# Finite-length efficiency of a thermo-optic heater cooled by its leads

## Premises and notation

A heater, its waveguide and the cladding that joins them are treated as one bar, the *bridge*, which occupies $-L/2\le x\le L/2$. Each cross-section has a single steady temperature rise $\theta(x)$ above the substrate. The results hold under the following premises.

- The power $P$ is dissipated uniformly over the length $L$.
- The axial heat flow is $-K\,d\theta/dx$. Here $K=\kappa A$, with $A$ the cross-section and $\kappa$ its area-averaged thermal conductivity.
- Heat leaks sideways to the substrate at the rate $g\theta$ per unit length. A heater resting on its oxide and a suspended heater differ in the value of $g$.
- The metal leads hold both ends at $\theta=0$ (cold ends), unless a finite lead conductance is specified.
- The effective index of the guided mode rises by $n_T\theta$, and phase is counted over the length of the bridge.
- The coefficients $K$, $g$ and $n_T$ are positive and independent of position and temperature.

At vacuum wavelength $\lambda_0$, a mean rise $\bar\theta$ shifts the phase by $\Delta\varphi=2\pi n_TL\bar\theta/\lambda_0$. A shift of $\pi$ therefore requires

$$L\bar\theta=Q,\qquad Q\equiv\frac{\lambda_0}{2n_T}.$$

The power that produces this shift is $P_\pi$, and the tuning efficiency is $\Delta\varphi/P=\pi/P_\pi$.

## Statements

**1. Mean rise and tuning power.** With cold ends,

$$\bar\theta=\frac{P}{gL}\,f(u),\qquad f(u)=1-\frac{\tanh u}{u},\qquad u=\frac L2\sqrt{\frac gK}. \tag{1}$$

The fraction $f$ of the power leaves sideways and the fraction $1-f$ leaves through the leads. For $g\to0$ at fixed $L$ and $K$, the mean rise becomes $\tfrac{1}{12}PL/K$. The tuning power is

$$P_\pi=\frac{Qg}{f}=Q\,(g+h),\qquad h=\frac{g}{u\coth u-1}, \tag{2}$$

where $Qg$ is the side loss and $Qh$ is the lead loss at a shift of $\pi$.

**2. Sensitivities.** With the other parameters fixed,

$$\frac{\partial\ln P_\pi}{\partial\ln L}=-s,\qquad \frac{\partial\ln P_\pi}{\partial\ln g}=1-\frac s2,\qquad \frac{\partial\ln P_\pi}{\partial\ln K}=\frac s2, \tag{3}$$

$$s(u)=\frac{\tanh u-u\,\mathrm{sech}^2u}{u-\tanh u},\qquad 0<s<2 .$$

Multiplying $L$ by $m>1$ thus multiplies $P_\pi$ by a factor between $1/m^2$ and 1. Multiplying $g$ or $K$ by $m$ multiplies it by a factor between 1 and $m$. The equation $s=1$ has a single positive root, $u_*$ = 1.61, with $s>1$ below it and $s<1$ above it.

**3. Leads of finite conductance.** If each end is joined to the substrate by a thermal conductance $G$, then $P_\pi=Q(g+h_G)$ and the side fraction is $f_G=g/(g+h_G)$, where

$$\frac1{h_G}=\frac1h+\frac{L}{2G}. \tag{4}$$

**4. Two-path estimate.** Let $h_0=12\cdot K/L^2$, the value of $h$ without side leakage. Then

$$h_0<h<h_0+\frac g5 . \tag{5}$$

The estimate $P_{\rm est}=Q(g+h_0)$ consequently satisfies $P_{\rm est}<P_\pi<\tfrac65P_{\rm est}$. The same holds for finite $G$ when $h_0$ takes the place of $h$ in (4). The ratio of two estimates gives the ratio of the two tuning powers to within a factor $6/5$ either way.

## Question: how does the tuning power respond?

Take a short heater without undercut, of length 40 µm, with cold ends, operated at 1550 nm. It is a model system with the assumed parameters $\kappa$ = 100 W/(m K), $A$ = 2 µm², $g$ = 2 W/(m K) and $n_T$ = 2 × 10⁻⁴ K⁻¹. All numerical results below belong to this model.

In which direction, and by what factor, does $P_\pi$ change when each of the following changes is made separately?

- **(a)** The length is doubled.
- **(b)** The length is halved.
- **(c)** The heater is undercut, so that $g$ falls to one tenth at unchanged $K$.
- **(d)** The heater metal is thickened, so that $K$ doubles at unchanged $g$.
- **(e)** The leads are narrowed to an assumed conductance $G$ = 0.02 mW/K each.

## Prediction by reasoning

A shift of $\pi$ fixes the area under the temperature profile at $Q$ = 3.88 K mm. The side loss is $g$ times this area, so it is independent of $L$, $K$ and $G$. The lead loss is set by the temperature gradient at the ends.

For the reference heater $h_0$ = 1.50 W/(m K). The two-path estimate assigns to the leads the share $w=h_0/(g+h_0)$ = 0.429, and to side leakage the share $1-w$. Each prediction follows by rescaling the share on which the change acts.

**(a) Doubled length.** The same area is reached with half the mean rise, and the heat has twice as far to travel to a lead. The end gradient of the leak-free profile falls to one quarter while the side loss stays the same. The power must fall, by a factor between $1/4$ and 1. The estimated factor is $1-3w/4$ = 0.679.

**(b) Halved length.** The mean rise must double and the distance to the leads is halved, so the estimated lead loss is four times as large. The power must rise, by a factor between 1 and 4. The estimated factor is $1+3w$ = 2.29.

**(c) Undercut.** Nine tenths of the side loss disappear, but $h_0$ does not contain $g$ and is unchanged. The power must fall, by a factor between $1/10$ and 1. The estimated factor is $w+(1-w)/10$ = 0.486.

**(d) Doubled axial conductance.** The same end gradient now carries twice the heat into the leads, and the side loss stays the same. The power must rise, by a factor between 1 and 2. The estimated factor is $1+w$ = 1.43.

**(e) Narrowed leads.** Without side leakage each lead carries $P/2$, which lifts the whole profile by $P/(2G)$. The mean rise per unit power grows from $\tfrac{1}{12}L/K$ to $\tfrac{1}{12}L/K+1/(2G)$, so the estimated lead loss is divided by $1+6\cdot K/(GL)$. The power must fall, and the estimated factor is $1-w+w/[1+6\cdot K/(GL)]$ = 0.743.

## Calculation

The reference heater has the thermal decay length $\ell=\sqrt{K/g}$ = 10 µm, so that $u=L/(2\ell)$ = 2 and $f$ = 0.518. A shift of $\pi$ requires a mean rise of 96.9 K. It costs 15.0 mW, of which 7.75 mW leaves sideways and 7.21 mW leaves through the leads.

The table follows from (1), (2) and (4). The factor is $P_\pi$ divided by its reference value, and row (e) lists $f_G$ as the side fraction.

| Case | $u$ | Side fraction | $P_\pi$ (mW) | Calculated factor | Estimated factor | $\bar\theta/P$ (K/mW) |
|---|---|---|---|---|---|---|
| Reference | 2 | 0.518 | 15.0 | 1 | 1 | 6.47 |
| (a) $2\cdot L$ | 4 | 0.750 | 10.3 | 0.690 | 0.679 | 4.69 |
| (b) $L/2$ | 1 | 0.238 | 32.5 | 2.17 | 2.29 | 5.96 |
| (c) $g/10$ | 0.632 | 0.115 | 6.74 | 0.451 | 0.486 | 14.4 |
| (d) $2\cdot K$ | 1.41 | 0.372 | 20.8 | 1.39 | 1.43 | 4.65 |
| (e) finite $G$ | 2 | 0.755 | 10.3 | 0.686 | 0.743 | 9.43 |

All five signs agree with the reasoning, and each estimated factor differs from the calculated one by less than a tenth of the latter.

**Small changes.** At the reference point $s$ = 0.794. To first order, a rise of 1% in $L$ lowers $P_\pi$ by 0.794%. A rise of 1% in $g$ raises it by 0.603%, and a rise of 1% in $K$ raises it by 0.397%.

**The leads limit the gain from an undercut.** A tenfold reduction of $g$ divides the power by 2.22, and the leads then take 88.5% of the heat. Since $P_\pi$ increases with $g$, no undercut at this $L$ and $K$ with cold ends can bring it below $Qh_0$ = 5.81 mW. The full factor of ten is obtained if $u$ is restored to its reference value, which requires the length $\sqrt{10}\,L$ = 126 µm.

How long must a heater be for an undercut to pay off? The plot shows $P_\pi$ from (2) against $L$ for $g$ = 2 W/(m K) and for one tenth of that value, with cold ends and the reference values of $K$ and $Q$. Short heaters gain little, because both curves approach the lead loss $Qh_0\propto1/L^2$, whereas long heaters level off towards their side losses of 7.75 mW and 0.775 mW, so that the gain at equal length nears ten only far beyond the reference length.

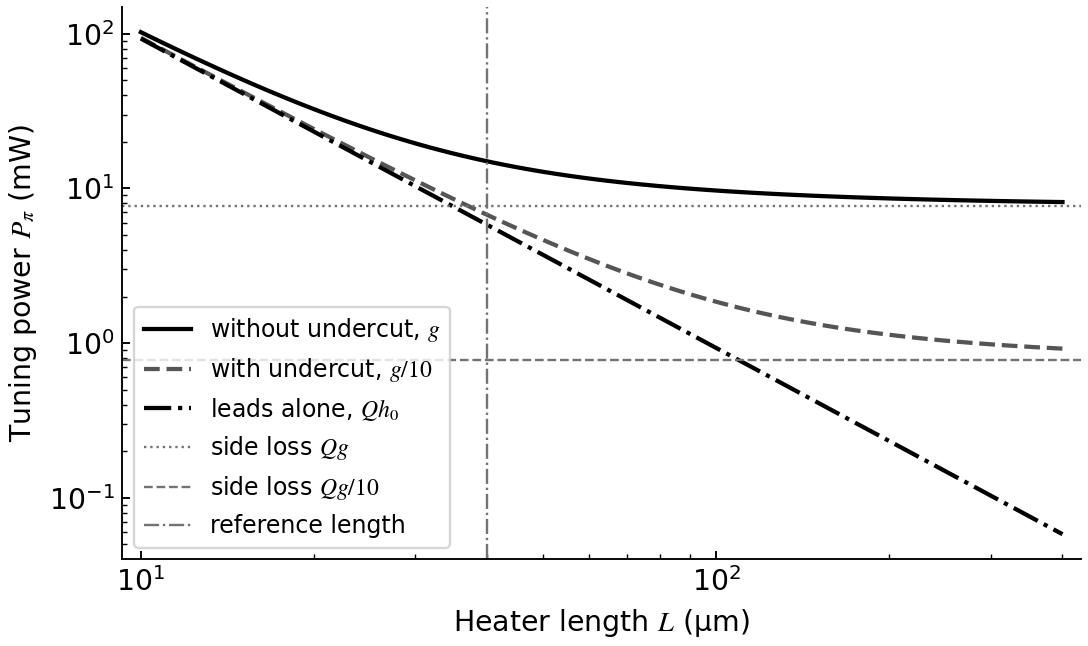

**The undercut reverses the order of the sensitivities.** By (3), $P_\pi$ is more sensitive to $g$ than to $K$ when $u>u_*$, and more sensitive to $K$ when $u<u_*$. The reference heater lies above $u_*$ and the undercut heater below it. After the undercut the logarithmic sensitivities are 0.137 for $g$ and 0.863 for $K$.

**Mean temperature and phase respond differently to length.** Equation (2) gives $\bar\theta/P=Q/(LP_\pi)$, whose logarithmic derivative with respect to $L$ is $s-1$. The mean rise per unit power therefore has its maximum at $L=2u_*\ell$ = 32.1 µm. Both (a) and (b) lower $\bar\theta/P$, although (a) improves the tuning efficiency and (b) worsens it.

## Proofs

### Statement 1

The heat balance of a slice of the bridge is

$$K\theta''-g\theta+\frac PL=0 .$$

The two ends obey the same condition, so the solution is even in $x$:

$$\theta(x)=\frac{P}{gL}\left[1-B\cosh\frac x\ell\right]. \tag{6}$$

Cold ends require $B=1/\cosh u$. The average of $\cosh(x/\ell)$ over the bridge is $\sinh u/u$, and inserting it in (6) gives (1). The side loss is $gL\bar\theta=Pf$. The two leads carry $-2K\theta'(L/2)=P\tanh u/u$, which completes the balance.

For small $u$, $f=u^2/3-2u^4/15+\dots$, and $u^2=(L/2)^2g/K$ gives

$$\bar\theta=\frac{1}{12}\frac{PL}{K}\left(1-\frac25u^2+\dots\right).$$

This has the stated limit as $g\to0$. Setting $L\bar\theta=Q$ in (1) gives $P_\pi=Qg/f$, and the identity $1/f=1+1/(u\coth u-1)$ gives the second form of (2).

### Statement 2

Differentiation of $f$ shows that $d\ln f/d\ln u=s$. Since $P_\pi\propto g/f$ and $u\propto Lg^{1/2}K^{-1/2}$, the chain rule gives (3).

Write $s=N/D$ with $N=\tanh u-u\,\mathrm{sech}^2u$ and $D=u-\tanh u$. For $u>0$ the denominator is positive, and so is $N=(\sinh2u-2u)/(2\cosh^2u)$. Hence $s>0$. The difference $2D-N$ vanishes at $u=0$ and has the positive derivative $2N\tanh u$, so $s<2$. Integrating (3) over the logarithm of the changed parameter gives the bounds for finite changes.

The sign of $s-1$ is that of $N-D$, which vanishes at $u=0$ and has the derivative

$$\frac{d(N-D)}{du}=\frac{\tanh u}{2\cosh^2u}\,(4u-\sinh2u).$$

Because $\sinh 2u/u$ increases from 2 without bound, this derivative changes sign once, from positive to negative. The function $N-D$ thus rises and then falls towards $-\infty$, crossing zero once, at $u_*$.

### Statement 3

The end condition is now $-K\theta'(L/2)=G\,\theta(L/2)$. Applied to (6), it gives

$$\frac1B=\cosh u+\frac{K}{G\ell}\sinh u .$$

The fraction of the power that enters the leads is $1-f_G=B\sinh u/u$. With $uK/\ell=gL/2$,

$$\frac1{1-f_G}=u\coth u+\frac{gL}{2G}.$$

On writing $f_G=g/(g+h_G)$, the left side becomes $1+g/h_G$. By (2), $u\coth u=1+g/h$, and (4) follows. The side loss at a shift of $\pi$ is still $Qg$, so $P_\pi=Qg/f_G=Q(g+h_G)$.

### Statement 4

Lambert's continued fraction for the hyperbolic tangent, convergent for real $u$, gives

$$u\coth u-1=\cfrac{u^2}{3+\cfrac{u^2}{5+\cfrac{u^2}{7+\dots}}}.$$

Inserting it in (2) and using $3g/u^2=h_0$ yields

$$h=h_0+\cfrac{g}{5+\cfrac{u^2}{7+\dots}}.$$

All entries are positive, so the last term lies between 0 and $g/5$, which proves (5).

For finite $G$, equation (4) maps $h$ to $h/[1+hL/(2G)]$. This map has a slope between 0 and 1, so the images of $h$ and $h_0$ keep their order and differ by less than $g/5$. For either end condition, therefore,

$$0<P_\pi-P_{\rm est}<\frac{Qg}{5}<\frac{P_{\rm est}}{5}.$$